Dear colleague,

Here is the derivation of the dynamical mean-field (DMFT) equations of the periodic Anderson model, and of the two gaps that follow from them in a Kondo insulator. I first reduce the lattice to one interacting site in a self-consistent bath, then find the bands of the particle-hole symmetric case, and finish with numbers for a model system.

1. Model and conventions

Each site j carries one conduction orbital c and one correlated orbital f, each with spin σ = ↑, ↓. With the chemical potential μ included, the Hamiltonian is

H = t ∑_⟨ij⟩σ (c†_iσ c_jσ + c†_jσ c_iσ) − μ ∑_jσ c†_jσ c_jσ
  + (ε_f − μ) ∑_jσ n_jσ + U ∑_j n_j↑ n_j↓
  + V ∑_jσ (c†_jσ f_jσ + f†_jσ c_jσ).   (1)

Here n_jσ = f†_jσ f_jσ, ε_f is the bare f level, and ⟨ij⟩ counts each nearest-neighbour bond once. Three premises lead to the DMFT equations.

P1. The hybridisation V > 0 and the repulsion U ≥ 0 act within a site, and the f electrons have no direct hopping, as written in (1).

P2. The sites form a Bethe lattice, a tree in which each site has q neighbours. The hopping is t = D/(2√q), and q → ∞ at fixed D. The limit is taken term by term in the expansions below.

P3. The state is paramagnetic, is the same on every site, and has no pairing averages.

I set ħ = 1, so that frequencies are energies, and write β = 1/(k_B T). The Green function of two orbitals a and b is G_ab(τ) = −⟨T_τ a(τ) b†(0)⟩, with T_τ the ordering in imaginary time. Its transform is the integral of exp(iω_n τ) G_ab(τ) from 0 to β, where ω_n = (2n + 1)π/β. The letter z stands for iω_n or for its continuation into the complex plane. Spectral functions are A(ω) = −Im G(ω + i0)/π, per site and per spin. G_c and G_f are the on-site functions of the two orbitals; by P3 they need no site or spin label.

In the path integral the weight is exp(−S), and a bar marks a conjugate Grassmann field. A quadratic action S = −∑_n ψ̄ G⁻¹ ψ has the Green function G, which fixes the signs below.

2. One site in a bath

Single out a site 0 and split the action into three parts: S_0 for that site, the action of the lattice with that site removed (the cavity), and the coupling

S_hop = t ∑_jσ ∫dτ (c̄_0σ c_jσ + c̄_jσ c_0σ),

where j runs over the q neighbours. By P1 the coupling contains no f field. Integrating out the cavity leaves, up to a constant,

S_eff = S_0 − ln⟨exp(−S_hop)⟩,   (2)

with the average taken in the interacting cavity.

Removing one site cuts a tree into q independent branches. The average in (2) therefore factorises, and its logarithm is a sum of q equal terms. Expand each term in cumulants. A branch conserves its particle number, so a nonvanishing cumulant contains m fields c_j and m fields c̄_j, and it comes with the factor t^(2m). The sum over branches gives

q t^(2m) = (D²/4)^m q^(1−m).

For m = 1 this is independent of q, and for m ≥ 2 it vanishes as q → ∞. The surviving contribution to S_eff is

−½⟨S_hop²⟩ = t² ∑_jσ ∫dτ ∫dτ′ c̄_0σ(τ) G_cav(τ − τ′) c_0σ(τ′),   (3)

where G_cav is the on-site c function of a neighbour in the cavity. The two cross terms of the square cancel the ½, and the sign follows from G_cav = −⟨c_j c̄_j⟩.

A neighbour in the cavity is itself a site attached to q − 1 branches instead of q. Its bath differs from that of a site of the full lattice by the fraction 1/q, so G_cav → G_c. The whole environment of site 0 thus enters through the function

Δ_c(z) = (D²/4) G_c(z).   (4)

Dropping the site label and abbreviating a(z) = z + μ − Δ_c(z), we have

S_eff = −∑_nσ [a c̄c + (z + μ − ε_f) f̄f − V(c̄f + f̄c)] + U ∫dτ n_↑ n_↓.   (5)

No expansion in U or V has been made.

3. The impurity problem

The c field appears quadratically in (5). Complete the square with the shifted field c′ = c − (V/a) f and its conjugate:

−a c̄c + V(c̄f + f̄c) = −a c̄′c′ + (V²/a) f̄f.

The shift has unit Jacobian. The field c′ is free, has the Green function 1/a, and is decoupled from f. What remains is the action of a single Anderson impurity,

S_imp = −∑_nσ f̄ 𝒢⁻¹ f + U ∫dτ n_↑ n_↓,   (6)

𝒢⁻¹(z) = z + μ − ε_f − Δ_f(z),   Δ_f(z) = V²/a(z).   (7)

The function 𝒢 is the dynamical mean field, and Δ_f is the hybridisation function of the impurity. The action (6) determines G_f, and I define the self-energy by Dyson's equation,

Σ_f(z) = 𝒢⁻¹(z) − 1/G_f(z).   (8)

The other on-site functions follow from c = c′ + (V/a) f and the independence of c′ and f:

G_cf = (V/a) G_f,   G_c = 1/a + (V/a)² G_f.   (9)

4. Closing the equations

Introduce the two combinations

ζ_f = z + μ − ε_f − Σ_f(z),   ζ_c = z + μ − V²/ζ_f.   (10)

Equations (7) and (8) say that 1/G_f = ζ_f − V²/a. Inserting this in (9) gives

G_f = a/(aζ_f − V²),   G_cf = V/(aζ_f − V²),   G_c = ζ_f/(aζ_f − V²).   (11)

Divide the numerator and denominator of the last expression by ζ_f and use the definition of a:

G_c = 1/(a − V²/ζ_f) = 1/(ζ_c − Δ_c).   (12)

Next subtract 1/ζ_f from the first expression in (11). The difference is V²/[ζ_f (aζ_f − V²)], which equals V² G_c/ζ_f². Hence

G_f = 1/ζ_f + V² G_c/ζ_f².   (13)

The first term describes an f electron that stays in its orbital. In the second it converts into a conduction electron, propagates, returns to the site and converts back.

With (4), equation (12) becomes the quadratic equation (D²/4) G_c² − ζ_c G_c + 1 = 0. At large z we need G_c → 1/z, which selects the root

G_c = (2/D²) [ζ_c − √(ζ_c² − D²)],   (14)

where the square root tends to ζ_c at infinity and is cut along the real interval from −D to D. For ζ_c = ε + i0 on that interval, −Im G_c/π equals

ρ(ε) = [2/(πD²)] √(D² − ε²),   (15)

and I set ρ = 0 outside it. As a function of ζ_c, expression (14) is analytic off the cut and vanishes at infinity. Cauchy's theorem then expresses it through its discontinuity:

G_c(z) = ∫dε ρ(ε)/(ζ_c − ε).   (16)

For V = 0 we have ζ_c = z + μ, so ρ is the density of states of the bare conduction band and D is its half-width.

The equations are now closed. A trial Σ_f gives ζ_f and ζ_c by (10), G_c by (16) and G_f by (13). These fix the mean field,

𝒢⁻¹ = 1/G_f + Σ_f.   (17)

The impurity action (6) with this 𝒢 yields its own G_f, and (8) yields a new Σ_f. A DMFT solution is a Σ_f that this cycle returns unchanged.

5. The self-energy of the lattice is local

To speak of bands we need propagation between sites. Let Ĝ be the 2 × 2 on-site matrix with the elements (11), and let P be the projector on the c orbital. Two sites a distance r apart on a tree are joined by a single path. Expand in the hopping on the r bonds of that path, keeping all other bonds in full.

With those bonds cut, the tree falls into r + 1 independent pieces, each of which conserves its particle number. The lowest nonvanishing order therefore has one hop across each bond. Each piece supplies its on-site matrix, which tends to Ĝ because the loss of one or two branches changes a bath by a fraction of order 1/q. Thus

Ĝ_0r = Ĝ (t P Ĝ)^r,   with cc element t^r G_c^(r+1).   (18)

Further hops across these bonds come in pairs. Each pair costs t² = D²/(4q), and no sum over sites compensates this factor. The leading term itself must be kept: its square is of order q^(−r), and there are of order q^r sites at distance r.

Now compare with a lattice that has no interaction but whose f level is ε_f + Σ_f(z) on every site. The steps of sections 2 to 4 give it the same equations (10) to (14), hence the same Ĝ, hence the same elements (18). The two lattices have the same one-particle Green function as q → ∞. The lattice self-energy is therefore local, acts on the f orbital, and equals the impurity self-energy.

In the eigenbasis of the hopping matrix, with eigenvalues ε, the inverse Green function splits into 2 × 2 blocks. Each has diagonal elements z + μ − ε and ζ_f, and off-diagonal elements −V. Inversion gives

G_cc(ε, z) = 1/(ζ_c − ε),
G_ff(ε, z) = 1/ζ_f + V²/[ζ_f² (ζ_c − ε)].   (19)

Averaging over ρ returns (16) and (13). If you take a local Σ_f as a premise on a periodic lattice, the same inversion applies with ε = ε_k, the band energy at wave vector k, and with the ρ of that lattice. Accordingly I call a gap direct when both states have the same ε, and indirect when they may have different ε.

6. The symmetric case

Two more premises define the insulator.

P4. The parameters are μ = 0 and ε_f = −U/2, the temperature tends to zero, and the state shares the particle-hole symmetry of H.

To exhibit that symmetry, let η_j = ±1 alternate between neighbouring sites and replace c_jσ by η_j c†_jσ and f_jσ by −η_j f†_jσ. In the hopping and hybridisation terms, the minus sign from these factors cancels the one from reordering the fermions. The f terms of a site combine to U(n_↑ − ½)(n_↓ − ½) − U/4, and both brackets change sign. So H is unchanged.

It follows that each orbital holds one electron on average, two per site in all, and that G(−τ) = −G(τ) for both G_c and G_f. Both are then odd in z. By (4) and (7), Δ_c and Δ_f are odd as well, and by (8) so is Σ_f − U/2.

The self-energy of an Anderson impurity whose bath has non-negative spectral weight obeys the spectral representation

Σ_f(z) = U/2 + ∫dx s(x)/(z − x),   s(x) ≥ 0.   (20)

The constant is the Hartree term at half filling, and s has finite total weight. Since Σ_f − U/2 is odd, s is even.

P5. There is a threshold Ω > 0 such that s(x) = 0 for |x| < Ω.

This premise says that excitations below Ω are undamped and that Σ_f has no pole at zero frequency. Pairing x with −x in (20), and using 1/(z − x) + 1/(z + x) = −2z/(x² − z²), we obtain

ζ_f = z/Y(z),   1/Y(z) = 1 + 2 ∫_Ω^∞ dx s(x)/(x² − z²).   (21)

The quasiparticle weight is Z = Y(0), that is,

1/Z = 1 − Σ_f′(0) = 1 + 2 ∫_Ω^∞ dx s(x)/x²,   (22)

where the prime denotes the derivative with respect to frequency. The integral is finite and non-negative, so 0 < Z ≤ 1. Because Y is even, ζ_f = z/Z + O(z³).

7. Quasiparticle bands and their gaps

I define the quasiparticle bands by keeping the linear term, ζ_f = z/Z; section 9 bounds the effect of the rest. Then ζ_c = z − ZV²/z, and (19) becomes

G_cc = z/[z(z − ε) − ZV²],
G_ff = Z(z − ε)/[z(z − ε) − ZV²].   (23)

The denominator is the characteristic polynomial of a conduction state at ε coupled to a level at zero by the reduced hybridisation √Z V. Its roots are

E_±(ε) = (ε ± R)/2,   R = √(ε² + 4ZV²).   (24)

The derivative of the denominator at E_± is ±R, so the residues are

w_c = ½(1 ± ε/R),   w_f = (Z/2)(1 ∓ ε/R).   (25)

Summed over the two bands, the c weight is 1 and the f weight is Z. The full f spectral function has unit weight, so a part 1 − Z lies outside this quasiparticle description.

The product of the roots is −ZV², which is negative. Hence E_+ > 0 > E_− for every ε. The lower band is full, with two electrons per site, the upper band is empty, and no band crosses the Fermi level.

At fixed ε the two bands are separated by R. This is smallest at ε = 0, where the bare conduction band crosses the renormalised f level. The direct gap is therefore

E_dir = 2√Z V.   (26)

For the indirect gap, note that the slopes dE_±/dε = ½(1 ± ε/R) are positive, since R > |ε|. The upper band has its minimum at ε = −D, and the lower band has its maximum at ε = D. These extrema lie at E_0 and −E_0, with E_0 = E_+(−D), and

E_ind = 2E_0 = √(D² + 4ZV²) − D.   (27)

Setting z = E_0 and ε = −D in the denominator of (23) shows that

E_0 (E_0 + D) = ZV².   (28)

Write κ = ZV²/D² and e = E_0/D, so that (28) reads e = κ − e². This gives e < κ, and inserting that back gives e > κ − κ². Therefore

(1 − κ) 2ZV²/D < E_ind < 2ZV²/D.   (29)

For κ ≪ 1 the indirect gap is thus E_ind ≈ 2ZV²/D, and it falls short of this value by a fraction less than κ. If also V² ≪ D², the same formula applies at U = 0, where Z = 1, and correlations reduce the indirect gap by the factor Z. By (26), they reduce the direct gap by √Z for any V.

Squaring E_ind + D in (27) and using (26) eliminates both Z and V:

E_dir² = E_ind (E_ind + 2D).   (30)

If you know the two gaps of these bands, you can therefore infer D and the product ZV², but you cannot separate Z from V.

8. Spectral functions and the bath

For real ω with 0 < |ω| < Ω, both ζ_f and ζ_c are real. Equation (21) shows that Y decreases or stays constant as |ω| grows, so ζ_c = ω − Y(ω)V²/ω increases with ω on either side of zero. Thus ω + i0 maps to ζ_c + i0, and the imaginary parts of (16) and (13) are

A_c(ω) = ρ(ζ_c),   A_f(ω) = (V/ζ_f)² ρ(ζ_c).   (31)

With the linear ζ_f these become A_c = ρ(ω − ZV²/ω) and A_f = (ZV/ω)² A_c. Both vanish for 0 < |ω| < E_0 and, by (15), rise as a square root beyond the edge. At the edge, (28) gives their ratio as A_f/A_c = Z(E_0 + D)/E_0.

The point ω = 0 needs its own argument, because the term 1/ζ_f in (13) has a pole there. For small z, ζ_c ≈ −ZV²/z is large, and (16) gives G_c ≈ 1/ζ_c ≈ −z/(ZV²). Then (4) gives a ≈ z[1 + D²/(4ZV²)], and (7) gives

Δ_f(z) ≈ V_0²/z,   V_0² = 4ZV⁴/(D² + 4ZV²).   (32)

Consequently G_f = 1/(ζ_f − Δ_f) ≈ −z/V_0², which vanishes at z = 0. The two poles in (13) cancel, and there is no state at the centre of the gap. Equation (32) also shows that the self-consistent bath has a discrete level at the Fermi energy, coupled to the impurity with strength V_0, although the lattice spectrum is empty there.

9. Bounds with the full self-energy

For x ≥ Ω and real |ω| < Ω we have

1/x² ≤ 1/(x² − ω²) ≤ (1/x²)/(1 − ω²/Ω²).

Multiply by 2s(x), integrate, and use (21) and (22):

1/Z ≤ 1/Y(ω) ≤ 1 + (1/Z − 1)/(1 − ω²/Ω²).   (33)

The right side is at most (1/Z)/(1 − ω²/Ω²), so

Z(1 − ω²/Ω²) ≤ Y(ω) ≤ Z.   (34)

Suppose that E_0 < Ω. As ω rises from zero, ζ_c rises from −∞. By (31) the spectrum begins at the energy E_g where ζ_c reaches −D, that is, where

E_g (E_g + D) = Y(E_g) V².   (35)

Since Y ≤ Z, equation (28) shows that ζ_c ≥ −D at ω = E_0. The root therefore exists and obeys E_g ≤ E_0. Dividing (35) by (28) gives

E_g/E_0 = [Y(E_g)/Z] (E_0 + D)/(E_g + D) ≥ 1 − E_0²/Ω²,

where I used (34) and E_g ≤ E_0. The gap 2E_g of the full spectral function thus lies in the interval

(1 − E_0²/Ω²) E_ind ≤ 2E_g ≤ E_ind.   (36)

The same argument applies at ε = 0, where by (19) the positive pole ω_d obeys ω_d² = Y(ω_d)V². Provided that √Z V < Ω, equation (34) gives

√(1 − ZV²/Ω²) E_dir ≤ 2ω_d ≤ E_dir.   (37)

So (27) gives the gap of the interacting spectrum when E_ind/2 ≪ Ω, and (26) gives the splitting of its poles at ε = 0 when E_dir/2 ≪ Ω. By (30), E_dir exceeds E_ind, so the second condition is the stronger one.

At second order in U, a gapped spectrum in turn produces the threshold demanded by P5. The second-order skeleton diagram, built from the full G_f, is

Σ⁽²⁾(τ) = −U² G_f(τ)² G_f(−τ) = U² G_f(τ)³.

At zero temperature and for τ > 0, G_f(τ) = −∫_0^∞ dx A_f(x) exp(−xτ), and the self-energy is related to s in the same way. Cubing adds three energies, each at least E_g, so this diagram contributes nothing to s for |x| < 3E_g. For the full self-energy I keep P5 as a premise and Ω as a parameter.

10. A numerical illustration

To give you a worked case for your study of Ce₃Bi₄Pt₃, I take a model Kondo insulator in which the f orbital stands for a cerium 4f state. Its assumed parameters are D = 1 eV, V = 0.25 eV, Z = 0.2 and Ω = 30 meV. The last two are assumed in place of solving (6) for a given U. All the numbers that follow belong to this model and are not properties of the compound.

The reduced hybridisation is √Z V = 112 meV, and κ = 0.0125. Equations (26) and (27) give

E_dir = 224 meV,
E_ind = 24.7 meV.

Their ratio is 9.05, and the indirect gap corresponds to a temperature E_ind/k_B = 287 K. The short formula 2ZV²/D gives 25 meV. The indirect gap lies 1.22 % below it, within the 1.25 % allowed by (29).

For the same D and V at U = 0, where Z = 1, the direct gap is 500 meV and the indirect gap is 118 meV. The interaction has multiplied the first by 0.447 and the second by 0.209.

Equations (26) and (27) extend this comparison to any Z, and the figure shows both gaps on logarithmic axes at fixed D = 1 eV and V = 0.25 eV, with the model value Z = 0.2 marked and the case U = 0 at the right edge. The direct gap scales as √Z, while the indirect gap is nearly proportional to Z and falls slightly below the short formula 2ZV²/D, most of all at Z = 1. The ratio E_dir/E_ind therefore grows as correlations reduce Z.

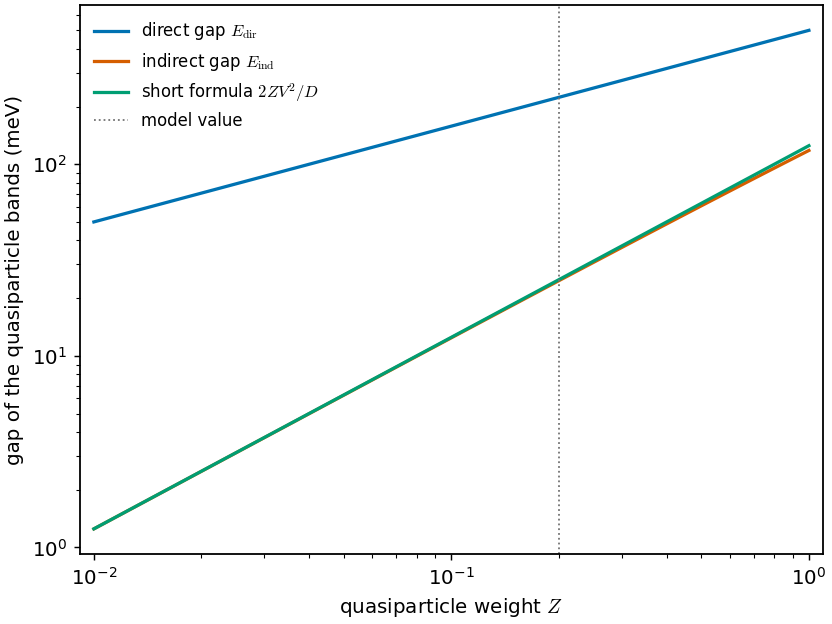

The edges of the quasiparticle bands lie at ±12.3 meV. By (25), an edge state has f weight 0.198 and c weight 0.0120, so the f spectral function exceeds the c spectral function there by a factor of 16.4. The bath level at the centre of the gap is coupled with V_0 = 54.6 meV.

Since E_0 < Ω, the bound (36) applies. Every self-energy of the form (20) with these values of Z and Ω gives a spectral gap between 20.5 meV and 24.7 meV. As a check, put all the weight of s at ±Ω, which turns the upper bound in (33) into an equality. Solving (35) for this trial self-energy gives 2E_g = 22.0 meV, inside the interval.

The energy √Z V exceeds Ω, so the condition for (37) is not met in this model. You should therefore read 224 meV as the direct gap of the quasiparticle bands (24), and the interval from 20.5 to 24.7 meV as the result for the gap of the full spectral function.

With best wishes